# The SU(4)-symmetric point of the spin-orbital model

## 1. Premises and conventions

A lattice has $L$ sites and bonds $\langle ij\rangle$, each counted once. Every site carries two orbitals, $m=1,2$. The operator $c^\dagger_{i\alpha}$ creates an electron on site $i$ with *flavour* $\alpha=(s,m)$, where $s=\uparrow,\downarrow$. There are four flavours, and $n_i=\sum_\alpha c^\dagger_{i\alpha}c_{i\alpha}$. Spins are measured in units of $\hbar$.

1. The two orbitals are degenerate, at energy zero. There is no spin-orbit coupling and no external field.
2. Hopping conserves spin, is diagonal in the orbitals and is equal for both: $t_{mm'}=t\,\delta_{mm'}$ on every bond, with $t$ real.
3. The interaction is on-site and of Kanamori form: intraorbital repulsion $U>0$, interorbital repulsion $U'=U-2J_H$, and exchange and pair-hopping terms of amplitude $J_H$. We set $J_H=0$.
4. There are $L$ electrons, one per site (quarter filling), and $|t|\ll U$. The low-energy Hamiltonian is kept to second order in $t$.

By premise 3, two electrons on one site cost $U$ whatever their flavours. A site with $n_i$ electrons holds $n_i(n_i-1)/2$ pairs, so the Hubbard Hamiltonian is $H_t+H_U$ with

$$
H_t=-t\sum_{\langle ij\rangle}\sum_\alpha\left(c^\dagger_{i\alpha}c_{j\alpha}+c^\dagger_{j\alpha}c_{i\alpha}\right),\qquad
H_U=\frac U2\sum_i n_i(n_i-1). \tag{1}
$$

## 2. Superexchange as a permutation

**Low-energy space.** At $t=0$ the ground states have $n_i=1$ on all sites and energy zero. There are $4^L$ of them,

$$
|\alpha_1\dots\alpha_L\rangle=c^\dagger_{1\alpha_1}\cdots c^\dagger_{L\alpha_L}|\mathrm{vac}\rangle .
$$

Let $\Pi$ project on this space. The bilinear $E_i^{\alpha\beta}=c^\dagger_{i\alpha}c_{i\beta}$ commutes with the fermion operators of other sites. It therefore acts on these states as $|\alpha\rangle\langle\beta|$ on site $i$, with no fermionic sign.

**Perturbation theory.** One hop leaves one site empty and one doubly occupied. Hence the first-order term $\Pi H_t\Pi$ vanishes, and every intermediate state has the energy $U$. Second-order degenerate perturbation theory gives

$$
H=-\frac1U\,\Pi H_t^2\,\Pi .
$$

To restore single occupancy, the second hop must take an electron from the doubly occupied site to the empty one. Both hops thus use the same bond, and the first can go in either direction:

$$
H=-\frac{t^2}{U}\sum_{\langle ij\rangle}\sum_{\alpha\beta}\Pi\left(c^\dagger_{i\alpha}c_{j\alpha}c^\dagger_{j\beta}c_{i\beta}+(i\leftrightarrow j)\right)\Pi . \tag{2}
$$

Insert $c_{j\alpha}c^\dagger_{j\beta}=\delta_{\alpha\beta}-c^\dagger_{j\beta}c_{j\alpha}$ and move the bilinear of site $j$ to the right:

$$
\sum_{\alpha\beta}c^\dagger_{i\alpha}c_{j\alpha}c^\dagger_{j\beta}c_{i\beta}
=n_i-\sum_{\alpha\beta}E_i^{\alpha\beta}E_j^{\beta\alpha}.
$$

On the low-energy space $n_i=1$. The term $E_i^{\alpha\beta}E_j^{\beta\alpha}$ turns $|\beta\rangle_i|\alpha\rangle_j$ into $|\alpha\rangle_i|\beta\rangle_j$ and annihilates the other basis states of the pair. The sum is therefore the operator that exchanges the flavours of the two sites,

$$
P_{ij}=\sum_{\alpha\beta}E_i^{\alpha\beta}E_j^{\beta\alpha}=P_{ji}.
$$

Each of the two terms in (2) gives $1-P_{ij}$, so

$$
\boxed{H=J\sum_{\langle ij\rangle}\left(P_{ij}-1\right),\qquad J=\frac{2t^2}{U}>0 .} \tag{3}
$$

$P_{ij}$ is Hermitian and $P_{ij}^2=1$, so its eigenvalues are $\pm1$. Of the 16 states of a bond, the 10 symmetric ones have energy $0$ and the 6 antisymmetric ones have energy $-2J$.

**Check on two sites.** Two electrons of equal flavour cannot hop, by the Pauli principle. For $\alpha\ne\beta$ define

$$
|\pm\rangle=\frac{c^\dagger_{1\alpha}c^\dagger_{2\beta}\pm c^\dagger_{1\beta}c^\dagger_{2\alpha}}{\sqrt2}|\mathrm{vac}\rangle,\qquad
|D\rangle=\frac{c^\dagger_{1\alpha}c^\dagger_{1\beta}+c^\dagger_{2\alpha}c^\dagger_{2\beta}}{\sqrt2}|\mathrm{vac}\rangle .
$$

The states $|\pm\rangle$ have $P_{12}=\pm1$. From (1),

$$
H_t|+\rangle=0,\qquad H_t|-\rangle=-2t|D\rangle,\qquad H_t|D\rangle=-2t|-\rangle .
$$

The symmetric states stay at zero energy. Each antisymmetric state forms a $2\times2$ block with its $|D\rangle$, with the secular equation $E(E-U)=4t^2$. The lower root is

$$
E_-=\frac{U-\sqrt{U^2+16t^2}}{2}=-\frac{4t^2}{U}+\frac{16t^4}{U^3}-\dots
$$

Its leading term is $-2J$, in agreement with (3).

## 3. Spin-orbital form

The four states of a site form the tensor product of a spin doublet and an orbital doublet. With Pauli matrices $\sigma^\mu$ acting on $s$ and $\tau^\nu$ acting on $m$ ($\mu,\nu=x,y,z$), define the spin and the orbital pseudospin,

$$
S_i^\mu=\tfrac12\sigma_i^\mu,\qquad T_i^\nu=\tfrac12\tau_i^\nu .
$$

For two spins with total spin $S$, $\mathbf S_i\cdot\mathbf S_j=\tfrac12S(S+1)-\tfrac34$. This is $\tfrac14$ on the symmetric triplet and $-\tfrac34$ on the antisymmetric singlet. The same holds for the pseudospins. The operators that exchange the spins and the orbitals separately are therefore

$$
P^S_{ij}=2\,\mathbf S_i\cdot\mathbf S_j+\tfrac12,\qquad
P^T_{ij}=2\,\mathbf T_i\cdot\mathbf T_j+\tfrac12 . \tag{4}
$$

They commute, since they act on different factors. Exchanging the flavours means exchanging both labels:

$$
\boxed{P_{ij}=P^S_{ij}P^T_{ij}=\left(2\,\mathbf S_i\cdot\mathbf S_j+\tfrac12\right)\left(2\,\mathbf T_i\cdot\mathbf T_j+\tfrac12\right).} \tag{5}
$$

Multiplied out, (3) reads

$$
H=J\sum_{\langle ij\rangle}\left[4(\mathbf S_i\cdot\mathbf S_j)(\mathbf T_i\cdot\mathbf T_j)+\mathbf S_i\cdot\mathbf S_j+\mathbf T_i\cdot\mathbf T_j-\tfrac34\right].
$$

The bond states, sorted by total spin $S$ and total pseudospin $T$, are:

| $(S,T)$ | states | $P^S$ | $P^T$ | $P$ | energy |
|---|---|---|---|---|---|
| $(1,1)$ | 9 | $+1$ | $+1$ | $+1$ | $0$ |
| $(0,0)$ | 1 | $-1$ | $-1$ | $+1$ | $0$ |
| $(1,0)$ | 3 | $+1$ | $-1$ | $-1$ | $-2J$ |
| $(0,1)$ | 3 | $-1$ | $+1$ | $-1$ | $-2J$ |

A bond gains energy when it is a singlet in one sector and a triplet in the other.

## 4. SU(4) symmetry

**Generators.** On each site define the $3+3+9=15$ operators

$$
\Gamma^A\in\left\{\,2S^\mu,\;\;2T^\nu,\;\;4S^\mu T^\nu\,\right\}
=\left\{\,\sigma^\mu\otimes1,\;\;1\otimes\tau^\nu,\;\;\sigma^\mu\otimes\tau^\nu\,\right\}.
$$

They are Hermitian and traceless. The Pauli algebra gives $(\Gamma^A)^2=1$ and $\operatorname{tr}\Gamma^A\Gamma^B=4\delta_{AB}$, so they are linearly independent. The traceless Hermitian $4\times4$ matrices form a real space of dimension 15. The $\Gamma^A$ are thus a basis of that space and generate SU(4).

Write (5) as $\tfrac14(1+\boldsymbol\sigma_i\cdot\boldsymbol\sigma_j)(1+\boldsymbol\tau_i\cdot\boldsymbol\tau_j)$ and expand. All 15 generators appear with the same weight:

$$
P_{ij}=\frac14\left(1+\sum_{A=1}^{15}\Gamma_i^A\Gamma_j^A\right). \tag{6}
$$

**Conservation.** Define the total generators $G^A=\sum_i\Gamma_i^A$. Up to constant factors they are

$$
\sum_iS_i^\mu,\qquad \sum_iT_i^\nu,\qquad \sum_iS_i^\mu T_i^\nu ,
$$

where the last is a sum of on-site products. Because $P_{ij}$ exchanges the two sites,

$$
P_{ij}\Gamma_i^AP_{ij}=\Gamma_j^A,\qquad P_{ij}\Gamma_j^AP_{ij}=\Gamma_i^A .
$$

So $P_{ij}$ commutes with $\Gamma_i^A+\Gamma_j^A$. It also commutes with $\Gamma_k^A$ for $k\neq i,j$, which acts on another site. Hence

$$
\boxed{[P_{ij},G^A]=0,\qquad [H,G^A]=0,\qquad A=1,\dots,15 .} \tag{7}
$$

Exponentiating, $H$ commutes with $g^{\otimes L}$, the same $g\in\mathrm{SU}(4)$ applied on every site. The six generators built from $\mathbf S$ or $\mathbf T$ rotate spins and orbitals separately. The nine mixed ones complete the group to SU(4).

## 5. A singlet needs four sites

A *singlet* is a state with $G^A|\Psi\rangle=0$ for all $A$. Equivalently, it is invariant under every $g^{\otimes L}$.

**Allowed sizes.** The matrix $g=e^{\mathrm i\pi/2}\,\mathbb 1$ is unitary and has determinant $e^{2\pi\mathrm i}=1$, so it belongs to SU(4). It multiplies every $L$-site state by $e^{\mathrm i\pi L/2}$. Invariance requires this factor to be 1, so $L$ must be a multiple of 4. In particular, two or three sites have no singlet.

**Casimir operator.** Let $C=\sum_A(G^A)^2$. Its expectation value is the sum of the squared norms of the vectors $G^A|\Psi\rangle$, so a state is a singlet if and only if $C|\Psi\rangle=0$. The on-site terms of $C$ give $15L$. By (6), each of the $L(L-1)/2$ pairs gives $2(4P_{ij}-1)$. Therefore

$$
C=15L+2\sum_{i<j}(4P_{ij}-1)=L(16-L)+8\sum_{i<j}P_{ij}, \tag{8}
$$

where the sum runs over all pairs, bonded or not.

**Four sites.** For $L=4$, (8) becomes

$$
C=48+8\sum_{i<j}P_{ij}=8\sum_{i<j}\left(P_{ij}+1\right).
$$

Each of the six terms is a non-negative operator. A singlet must therefore be annihilated by each of them, which means that it is antisymmetric under every exchange. With four flavours on four sites there is one such state, up to a phase:

$$
|\Omega\rangle=\frac1{\sqrt{24}}\sum_{\alpha\beta\gamma\delta}\epsilon_{\alpha\beta\gamma\delta}\,|\alpha\beta\gamma\delta\rangle,
\qquad
\boxed{P_{ij}|\Omega\rangle=-|\Omega\rangle\ \text{ on all six pairs.}} \tag{9}
$$

Here $\epsilon$ is the totally antisymmetric symbol. Conversely, this state has $C=0$, so it is a singlet. It minimises every term of (3) at once. It is thus a ground state of any four-site cluster, with energy $-2J$ per bond.

## 6. Pair correlations in a singlet

Take any normalised singlet, on any allowed number of sites, and a pair $i,j$. Put $p=\langle P_{ij}\rangle$, and drop the site indices on $P$, $P^S$ and $P^T$.

The state is invariant under $g^{\otimes L}$, and a partial trace is unchanged by unitaries on the traced sites. So the reduced density matrix $\rho$ of the pair commutes with every $g\otimes g$. The symmetric and antisymmetric pair spaces are inequivalent irreducible representations of SU(4), of dimensions 10 and 6. By Schur's lemma, $\rho$ is a multiple of the identity on each.

Let $w_\pm$ be the total weights of the two spaces. They obey $w_++w_-=1$ and $w_+-w_-=p$, so

$$
\rho=\frac{w_+}{10}\,\frac{1+P}{2}+\frac{w_-}{6}\,\frac{1-P}{2},\qquad w_\pm=\frac{1\pm p}{2}. \tag{10}
$$

Now count states in the table of Section 3. In the symmetric space, nine have $P^S=+1$ and one has $P^S=-1$. In the antisymmetric space there are three of each sign. The counts for $P^T$ are the same. Thus

$$
\langle P^S\rangle=\langle P^T\rangle=w_+\,\frac{9-1}{10}+w_-\,\frac{3-3}{6}=\frac25\,(1+p). \tag{11}
$$

Inverting (4) gives

$$
\langle\mathbf S_i\cdot\mathbf S_j\rangle=\langle\mathbf T_i\cdot\mathbf T_j\rangle=\frac12\left[\frac25(1+p)-\frac12\right]=\frac{4p-1}{20}. \tag{12}
$$

The average of (5) then fixes the mixed correlation:

$$
\langle(\mathbf S_i\cdot\mathbf S_j)(\mathbf T_i\cdot\mathbf T_j)\rangle
=\frac14\left[p-\frac14-2\,\frac{4p-1}{20}\right]=\frac{3(4p-1)}{80}. \tag{13}
$$

The single number $p$ determines all these correlations. In the four-site singlet $p=-1$, and on each pair

$$
\boxed{\langle\mathbf S_i\cdot\mathbf S_j\rangle=\langle\mathbf T_i\cdot\mathbf T_j\rangle=-\frac14,\qquad
\langle(\mathbf S_i\cdot\mathbf S_j)(\mathbf T_i\cdot\mathbf T_j)\rangle=-\frac3{16}.} \tag{14}
$$

The value $-\tfrac14$ is the mean of the eigenvalues $\tfrac14$ and $-\tfrac34$, which occur with equal probability.

## 7. Mean-field decoupling of spin and orbital

**The product of averages.** Write $P^S=\langle P^S\rangle+\delta P^S$, and likewise for $P^T$. The mean-field decoupling is defined by dropping $\delta P^S\,\delta P^T$ from (5):

$$
P\;\to\;\langle P^T\rangle P^S+\langle P^S\rangle P^T-\langle P^S\rangle\langle P^T\rangle .
$$

The average of the right-hand side is $p_{\rm MF}=\langle P^S\rangle\langle P^T\rangle$. With the averages (11) of a singlet,

$$
p_{\rm MF}=\frac4{25}\,(1+p)^2\ \ge\ 0 . \tag{15}
$$

The product is non-negative even when $p$ is negative. For the four-site singlet, (14) gives

$$
\boxed{p_{\rm MF}=\left(-\tfrac12+\tfrac12\right)\left(-\tfrac12+\tfrac12\right)=0,\qquad\text{whereas}\qquad p=-1 .} \tag{16}
$$

The decoupled bond energy is $-J$ instead of $-2J$. The whole of $p$ lies in the dropped covariance,

$$
\langle\delta P^S\,\delta P^T\rangle=p-p_{\rm MF}=-1 .
$$

By (10), the pair is in the sector $(1,0)$ or $(0,1)$ with probability $\tfrac12$ each. So $P^S$ and $P^T$ each average to zero, while their product is $-1$ in both sectors.

**Entanglement of the singlet.** Four spins $\tfrac12$ have two states of total spin zero. Call them $|\phi_0\rangle$, in which the pairs 12 and 34 are singlets, and $|\phi_1\rangle$, in which both pairs are triplets. In this basis $P^S_{12}$ and $P^S_{34}$ have the same diagonal matrix $M_1$.

Let $M_2$ be the matrix of $P^S_{23}$. Spins 2 and 3 are uncorrelated in $|\phi_0\rangle$, so by (4) its first diagonal element is $\tfrac12$. All transpositions are conjugate, so $M_2$ is traceless like $M_1$. The condition $M_2^2=1$ fixes the modulus of the off-diagonal element, and the phase of $|\phi_1\rangle$ is chosen to make it positive:

$$
M_1=\begin{pmatrix}-1&0\\0&1\end{pmatrix},\qquad
M_2=\frac12\begin{pmatrix}1&\sqrt3\\ \sqrt3&-1\end{pmatrix}. \tag{17}
$$

Use the same basis for the pseudospins. For any $2\times2$ matrix $M$, the operator $M\otimes M$ multiplies the antisymmetric combination of two basis vectors by $\det M$. Both matrices in (17) have determinant $-1$. That combination therefore has $P_{12}=P_{23}=P_{34}=-1$. These three exchanges generate all permutations of four sites, so up to a phase

$$
|\Omega\rangle=\frac{|\phi_0\rangle_S|\phi_1\rangle_T-|\phi_1\rangle_S|\phi_0\rangle_T}{\sqrt2}. \tag{18}
$$

This is a Schmidt decomposition with two weights $\tfrac12$. The entanglement entropy between spins and orbitals is $\ln2$, and $|\Omega\rangle$ is not a product of a spin state and an orbital state.

**Other averages: a bound for rings.** In a product state $|\chi\rangle_S|\chi'\rangle_T$ the relation $\langle P\rangle=\langle P^S\rangle\langle P^T\rangle$ holds, and the averages need not obey (11). To bound the energy of such states, take three consecutive sites of a ring and define

$$
u=\langle P^S_{12}+P^S_{23}\rangle,\qquad v=\frac{\langle P^S_{12}-P^S_{23}\rangle}{\sqrt3},
$$

with $u'$ and $v'$ defined in the same way for the orbitals. Then

$$
\langle P_{12}+P_{23}\rangle=\tfrac12\left(uu'+3vv'\right). \tag{19}
$$

The exchanges conserve the total spin of the three sites, so $(u,v)$ is a weighted mean over two sectors:

- In the quartet both exchanges equal 1, and $(u,v)=(2,0)$.
- In the doublets they act as $M_1$ and $M_2$, because $|\phi_0\rangle$ and $|\phi_1\rangle$ arise from these doublets by coupling a fourth spin. The matrices $M_1+M_2$ and $(M_1-M_2)/\sqrt3$ anticommute and square to 1, like two Pauli matrices. Hence $u^2+v^2\le1$.

Expression (19) is bilinear, so it suffices to bound it sector by sector. Two quartets give $2$. A quartet and a doublet give at least $-1$. Two doublets give at least $-\tfrac32$, by the Cauchy–Schwarz inequality. Summing over all $L$ triples counts every bond twice, so

$$
\frac1L\sum_{i}\langle P_{i,i+1}\rangle\ \ge\ -\frac34 \tag{20}
$$

for every product of a spin state and an orbital state on a ring.

## 8. Numerical illustration: the chain

Take a model chain of semiconductor quantum dots, closed into a ring, with one electron per dot. Two degenerate valley states on each dot serve as the orbitals. Premises 1–4 are assumed, with the assumed parameters $t$ = 0.2 meV and $U$ = 4 meV. Then $t/U$ = 0.050 and $J$ = 0.0200 meV.

We use Sutherland's Bethe-ansatz solution of $\sum_iP_{i,i+1}$ on a ring with $N$ flavours and $L$ a multiple of $N$. It states that the ground state is a nondegenerate singlet, and that for $L\to\infty$ the average per bond is

$$
p=1-\frac2N\left[\psi(1)-\psi\!\left(\frac1N\right)\right]=1-2\int_0^1\frac{1-y^{N-1}}{1-y^N}\,dy ,
$$

where $\psi$ is the digamma function. For $N=4$ the integrand is

$$
\frac{1+y+y^2}{(1+y)(1+y^2)}=\frac12\left[\frac1{1+y}+\frac{1+y}{1+y^2}\right],
$$

and its integral is $\tfrac12\ln2+\tfrac\pi8+\tfrac14\ln2$. Therefore

$$
p=1-\frac\pi4-\frac32\ln2 , \tag{21}
$$

which is −0.825.

**Variational check.** Cut the ring into blocks of four sites and put each block in $|\Omega\rangle$. Three bonds out of four then have $P=-1$. On the fourth, the two sites are uncorrelated and $\langle\Gamma^A\rangle=0$, so (6) gives $\langle P\rangle=\tfrac14$. The mean is $-\tfrac{11}{16}$. The value (21) lies between this upper bound and the lower bound $-1$.

**Correlations.** A nondegenerate ground state is an eigenstate of translation, so all bonds are equivalent. It is a singlet, so (10)–(13) and (15) apply with the value (21):

| quantity on a bond | four-site singlet | infinite chain |
|---|---|---|
| $p=\langle P\rangle$ | $-1$ | −0.825 |
| antisymmetric weight $w_-$ | $1$ | 0.913 |
| $\langle\mathbf S_i\cdot\mathbf S_j\rangle=\langle\mathbf T_i\cdot\mathbf T_j\rangle$ | $-1/4$ | −0.215 |
| $\langle(\mathbf S_i\cdot\mathbf S_j)(\mathbf T_i\cdot\mathbf T_j)\rangle$ | $-3/16$ | −0.161 |
| $\langle P^S\rangle=\langle P^T\rangle$ | $0$ | 0.0700 |
| product of averages $p_{\rm MF}$ | $0$ | 0.00489 |
| covariance $p-p_{\rm MF}$ | $-1$ | −0.830 |

In the chain the product of averages has the opposite sign to $p$ and less than one hundredth of its magnitude.

The product of averages $p_{\rm MF}$ never falls below zero, and it meets the exact average only at $p=\tfrac14$, the value for two uncorrelated sites. The figure shows both against $p$ for a pair in any singlet, with $p_{\rm MF}$ from (15), together with the covariance that the decoupling drops. Towards the left, where the chain ($p$ = −0.825) and the four-site singlet ($p=-1$) lie, $p_{\rm MF}$ vanishes quadratically and the covariance carries nearly all of $p$.

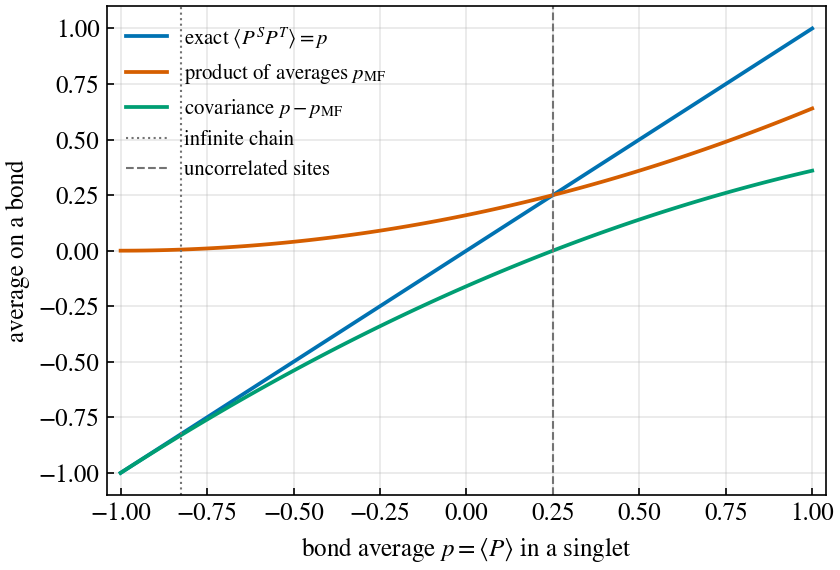

**Energies.** The ground-state energy of the model per bond is $J(p-1)$ = −0.0365 meV. The product of the ground-state averages gives $J(p_{\rm MF}-1)$ = −0.0199 meV instead. By (20), every product of a spin state and an orbital state has an energy per bond of at least $-\tfrac74J$ = −0.0350 meV. This bound lies 0.00150 meV above the ground-state energy, so the ground state of the chain is entangled between spin and orbital, as the four-site singlet is.